## What feed keeps a dicing blade below the ductile limit?

I want to cut through a 4H-SiC wafer, 100 µm thick, in one pass of a dicing blade. The chips should stay thinner than a ductile limit $d_c$. How does the maximum chip thickness follow from the feed, the blade and its grits, where does the numerical factor come from, and what feed does the limit allow?

---

## Answer

The maximum thickness of the nominal chip defined below, and the resulting feed limit, are

$$
h_m=\left[\frac{6\,v_f}{C\,r\,v_s}\sqrt{\frac{A}{D}}\right]^{1/2},
\qquad
v_f<\frac{C\,r\,v_s\,d_c^2}{6}\sqrt{\frac{D}{A}} .
$$

The derivation balances the wafer volume fed into the blade against the volume carried off by the grits.

### Premises and symbols

- The blade has diameter $D$ and rim speed $v_s$. The wafer is fed horizontally at speed $v_f\ll v_s$, so a grit's path through the wafer is taken as an arc of the rim circle.
- The cut depth is $A\ll D$. For a full cut, the lowest point of the rim is level with the back face of the wafer, and $A$ is the wafer thickness.
- The cut is steady: the contact arc keeps its shape and its place relative to the blade axis.
- There are $C$ active grits per unit area of rim. Each removes one chip per passage through the contact, and all chips are alike.
- Chip dimensions are those of the wafer material before it is deformed. Thickness $h$ is measured normal to the rim. The cross-section is a triangle of height $h$ and base width $rh$, with constant $r$.
- Cutting counts as ductile when the maximum chip thickness is below $d_c$.

### Step 1: length of the contact

Let $\theta$ be the angle at the blade axis, measured from the lowest point of the rim. A rim point at $\theta$ lies at height $(D/2)(1-\cos\theta)$ above the lowest point. The contact ends at the top face of the wafer, at angle $\theta_m$, where

$$
\frac D2(1-\cos\theta_m)=A .
$$

Since $1-\cos\theta_m=2\sin^2(\theta_m/2)$, this gives

$$
\sin\frac{\theta_m}{2}=\sqrt{\frac AD},
\qquad
l=\frac{D\theta_m}{2}=D\arcsin\sqrt{\frac AD}.
$$

For $A\ll D$ the arcsine is replaced by its argument to leading order:

$$
l\simeq\sqrt{AD}.
$$

Because $\arcsin x\ge x$ for $0\le x\le1$, the full arc is never shorter than $\sqrt{AD}$.

### Step 2: volume of one chip

At angle $\theta$ the wafer moves toward the rim with normal velocity $v_f\sin\theta$. This is also the volume fed in per unit time, per unit arc length and per unit blade width. Integrated over the contact, it becomes

$$
\int_0^{\theta_m}v_f\sin\theta\,\frac D2\,d\theta
=v_f\frac D2(1-\cos\theta_m)=v_fA .
$$

In unit time, a length $v_s$ of rim passes any fixed position. Per unit width it carries $Cv_s$ active grits, so $Cv_s$ chips are removed per unit width and time. If each has volume $V$, steady removal requires

$$
Cv_sV=v_fA
\qquad\Longrightarrow\qquad
V=\frac{v_fA}{Cv_s}.
$$

### Step 3: from volume to maximum thickness

A volume gives a maximum thickness once the shape is specified. Define the **nominal chip** as the chip with the volume $V$ and length $l$ found above, whose thickness grows linearly with distance $s$ from the lowest point:

$$
h(s)=h_m\frac sl,\qquad 0\le s\le l .
$$

If the blade turns the other way, the grit traverses the same profile in reverse, and the volume is unchanged.

The triangular cross-section has area $\tfrac12(rh)h=\tfrac12rh^2$. Hence

$$
V=\int_0^l\frac r2\left(h_m\frac sl\right)^2ds
=\frac{r h_m^2l}{6}.
$$

The factor 6 is the product of 2 from the triangular cross-section and 3 from the linear taper. Equating the two expressions for $V$ gives

$$
\frac{r h_m^2l}{6}=\frac{v_fA}{Cv_s}
\qquad\Longrightarrow\qquad
h_m^2=\frac{6v_fA}{Crv_sl}.
$$

With $l\simeq\sqrt{AD}$ and $A/\sqrt{AD}=\sqrt{A/D}$,

$$
\boxed{h_m=\left[\frac{6v_f}{Crv_s}\sqrt{\frac AD}\right]^{1/2}}
$$

Since $l\ge\sqrt{AD}$, the shallow-cut expression does not underestimate the nominal thickness obtained with the full arc.

### Step 4: the feed limit

Both $h_m$ and $d_c$ are positive, so $h_m<d_c$ is equivalent to $h_m^2<d_c^2$:

$$
\frac{6v_f}{Crv_s}\sqrt{\frac AD}<d_c^2 .
$$

Multiplying by the positive quantity $(Crv_s/6)\sqrt{D/A}$ gives

$$
\boxed{v_f<v_{\max}=\frac{Crv_sd_c^2}{6}\sqrt{\frac DA}}
$$

### Does the linear taper make the limit unsafe?

The nominal chip has the right total volume, but its linear taper was a definition. The steady-cut premise also fixes how the removal is distributed along the arc, which allows a check.

Let $a(\theta)$ be the cross-sectional area removed by one grit at angle $\theta$. The local balance is

$$
Cv_s\,a(\theta)=v_f\sin\theta .
$$

With the triangular section, $a=\tfrac12rh^2$, the local thickness satisfies

$$
h_{\rm loc}^2(\theta)=\frac{2v_f\sin\theta}{Crv_s}.
$$

For a shallow cut $\theta_m<\pi/2$, so this thickness is largest at $\theta_m$. There,

$$
\sin\theta_m=2\sin\frac{\theta_m}{2}\cos\frac{\theta_m}{2}
=2\sqrt{\frac AD}\sqrt{1-\frac AD},
$$

and therefore

$$
h_{\rm loc,max}^2
=\frac{4v_f}{Crv_s}\sqrt{\frac AD}\sqrt{1-\frac AD}
=\frac23\sqrt{1-\frac AD}\;h_m^2 .
$$

Thus $h_{\rm loc,max}<h_m$. A feed that keeps the nominal chip below $d_c$ also keeps this locally balanced chip below $d_c$. Applying the criterion to the local profile instead would raise the feed limit by a factor $3/2$ to leading order in $A/D$. The boxed limit is the stricter of the two.

### One pass or several?

At fixed $C$, $r$, $v_s$, $d_c$ and $D$, the limit scales as $A^{-1/2}$. Divide the depth into $n$ equal passes. Each pass may then run $\sqrt n$ times faster, but there are $n$ of them. For equal travel per pass, the total cutting time at the limit changes by

$$
\frac{n}{\sqrt n}=\sqrt n .
$$

Within this model, one pass therefore takes less cutting time than several equal passes, even though its permitted feed is lower.

### Numerical illustration: a 4H-SiC wafer cut in one pass

Take $A=$ 100 µm, $D=$ 50 mm and $v_s=$ 80 m/s. The model parameters are an assumed active grit density $C=$ 100 mm⁻², an assumed width ratio $r=$ 10 and an assumed ductile limit $d_c=$ 50 nm. The feed limit is

$$
v_{\max}=\frac{Crv_sd_c^2}{6}\sqrt{\frac DA},
$$

which evaluates to **0.745 mm/s**.

For a chosen feed of 0.5 mm/s, the nominal maximum thickness is $h_m=$ 41.0 nm, below the assumed $d_c$. The local balance gives a maximum of 33.4 nm. The ratio $v_f/v_s$ is 6.3 × 10⁻⁶, and using the full arc instead of $\sqrt{AD}$ would raise the feed limit by 0.033 %. These results belong to the model with the stated parameters; in particular, halving the assumed $d_c$ would reduce the feed limit to one quarter, 0.186 mm/s.

The maximum chip thickness is plotted against the feed speed $v_f$ for the nominal chip and for the local balance, with $A=$ 100 µm, $D=$ 50 mm, $v_s=$ 80 m/s, $C=$ 100 mm⁻² and $r=$ 10 held fixed. The nominal curve reaches the assumed $d_c=$ 50 nm at $v_{\max}=$ 0.745 mm/s. The local curve lies below it and reaches $d_c$ only at 1.12 mm/s, so the nominal chip sets the stricter limit.

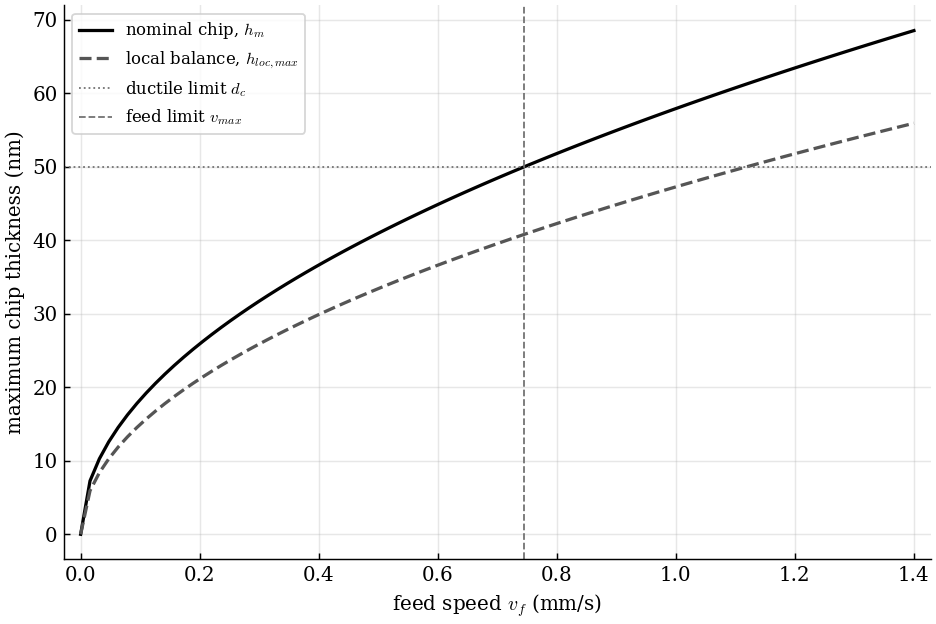

